# Equilibration lengths of a $\nu=2/3$ edge from two-terminal data

I want the lengths over which counter-propagating channels exchange charge and heat. These readings, made up for the exercise, describe three samples, each with two edges of length $L$:

| Sample | $L$ (µm) | $G$ | $K$ |
|---|---|---|---|
| A | 2 | 0.945 | 1.81 |
| B | 8 | 0.696 | 1.44 |
| C | 32 | 0.668 | 0.76 |

The electrical conductance $G$ is in units of $e^2/h$. The heat conductance $K$ is in units of $\kappa_0\bar T$, with $\kappa_0=\pi^2k_B^2/3h$ and $\bar T$ the mean contact temperature. The errors are independent, $\sigma_G=0.004$ and $\sigma_K=0.02$; I treat $L$ as error-free.

## Charge

I model each edge as incoherent channels $\nu_1=1$ (downstream) and $\nu_2=1/3$ (upstream), locally equilibrated at voltages $V_i(z)$ and carrying currents $\nu_iV_i$, with $e^2/h=1$. They exchange a current $g(V_1-V_2)$ per unit length:

$$\nu_1V_1'=\nu_2V_2'=-g(V_1-V_2).$$

Hence $D=V_1-V_2\propto e^{z/l}$ with $1/l=g(1/\nu_2-1/\nu_1)$, and $I=\nu_1V_1-\nu_2V_2$ is constant. Ideal contacts fix $V_1(0)=V_a$ and $V_2(L)=V_b$. With $\delta=\nu_1-\nu_2$ and $x=e^{-L/l}$,

$$I=\delta V_a+\nu_2xD(L)=\delta V_b+\nu_1D(L),$$

so $I=\delta(\nu_1V_a-\nu_2xV_b)/(\nu_1-\nu_2x)$. I subtract the opposite edge's current, which has $a$ and $b$ interchanged, and divide by $V_a-V_b$:

$$G=\delta\,\frac{\nu_1+\nu_2x}{\nu_1-\nu_2x}=\frac23\,\frac{3+x}{3-x}.$$

This falls from $4/3$ to $2/3$ as $L$ grows.

## Heat

I take $n_d$ downstream modes at temperature $T_d(z)$ and $n_u$ upstream modes at $T_u(z)$, each carrying heat $\kappa_0T^2/2$. They exchange $\gamma\kappa_0(T_d^2-T_u^2)/2$ per unit length, without electrical bias or loss to the bulk. All samples share $g$ and $\gamma$. The same equations then govern $T^2$, giving

$$K=(n_d-n_u)\frac{n_d+n_uy}{n_d-n_uy},\qquad y=e^{-\gamma L(1/n_u-1/n_d)}.$$

For unequal counts, $K$ falls from $n_d+n_u$ and approaches $|n_d-n_u|\ge1$ exponentially. The limit $n_d\to n_u=n$ instead decays algebraically:

$$K=\frac{2n}{1+L/l_h},\qquad l_h=\frac n\gamma.$$

## Inversion and errors

I propagate errors to first order. Since $K_C$ lies 12 standard deviations below 1, I infer $n_d=n_u$. Then $1/K$ is linear in $L$, and samples A and C give its intercept:

$$\frac1{2n}=\frac{L_C/K_A-L_A/K_C}{L_C-L_A},\qquad \sigma_n=2n^2\sigma_K\frac{\sqrt{L_C^2/K_A^4+L_A^2/K_C^4}}{L_C-L_A}.$$

I find $n=0.997\pm0.014$ and set $n=1$. Each sample then yields

$$l=\frac{L}{\ln\dfrac{3G+2}{3(3G-2)}},\qquad l_h=\frac{LK}{2-K}.$$

With $s=L/l$ and $r=L/l_h$, the sensitivities are $dG/d\ln l=4sx/(3-x)^2$ and $dK/d\ln l_h=2r/(1+r)^2$. Therefore

$$\frac{\sigma_l}{l}=\frac{(3-e^{-s})^2e^{s}}{4s}\,\sigma_G,\qquad \frac{\sigma_{l_h}}{l_h}=\frac{(1+r)^2}{2r}\,\sigma_K.$$

The first is smallest where $s=(3-e^{-s})/(3+e^{-s})$, at $s=0.721$; the second at $r=1$. In long samples the charge error grows exponentially, the heat error linearly.

Because $G_C$ is within $\sigma_G$ of $2/3$ and $G$ increases with $l$, I convert $G_C+2\sigma_G$ into an upper bound.

| Sample | $l$ (µm) | $l_h$ (µm) |
|---|---|---|
| A | 3.04 ± 0.05 | 19.1 ± 2.2 |
| B | 2.92 ± 0.14 | 20.6 ± 1.0 |
| C | below 8.3 | 19.6 ± 0.8 |

Inverse-variance means, from A and B for $l$ and all three for $l_h$, give the model's parameters:

$$l=(3.03\pm0.05)\ \mu\text{m},\qquad l_h=(19.9\pm0.6)\ \mu\text{m}.$$

Each estimate lies within its standard deviation of the mean, and $l$ respects the bound. Adding relative errors in quadrature, I obtain $l_h/l=6.6\pm0.2$.

Does one pair of lengths describe all three samples? I plot $G$ and $K$ against $L$ for $n=1$, $l=3.03$ µm and $l_h=19.9$ µm, and both curves follow the readings. Beyond a few $l$, $G$ settles at $2/3$, so sample C only bounds $l$, whereas $K$ keeps falling and at $L=l_h$ drops below 1, the floor that unequal mode counts would set.

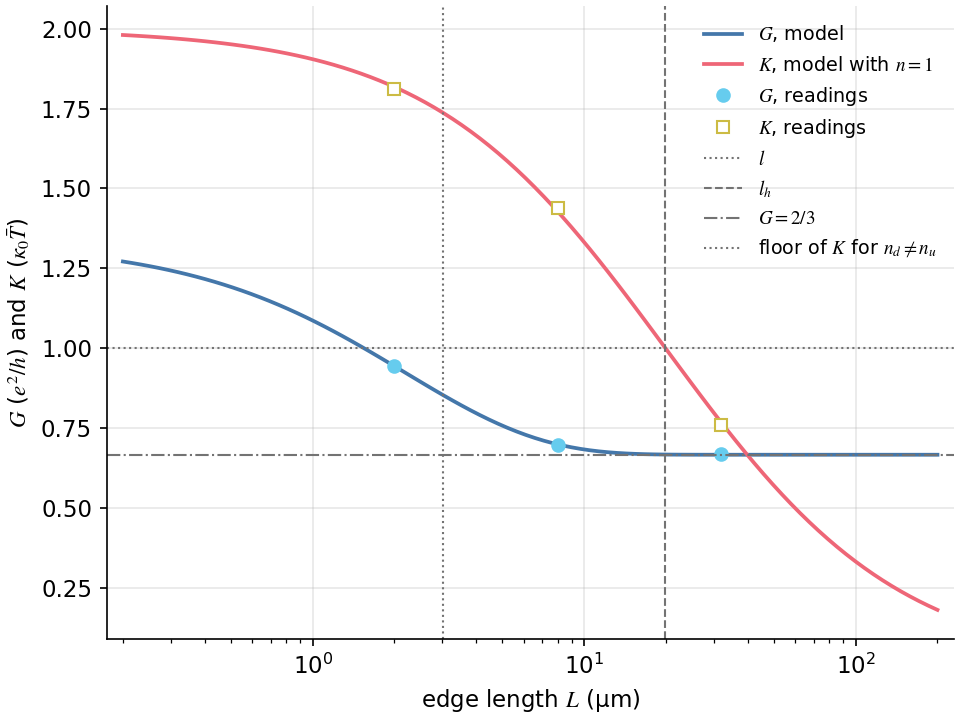

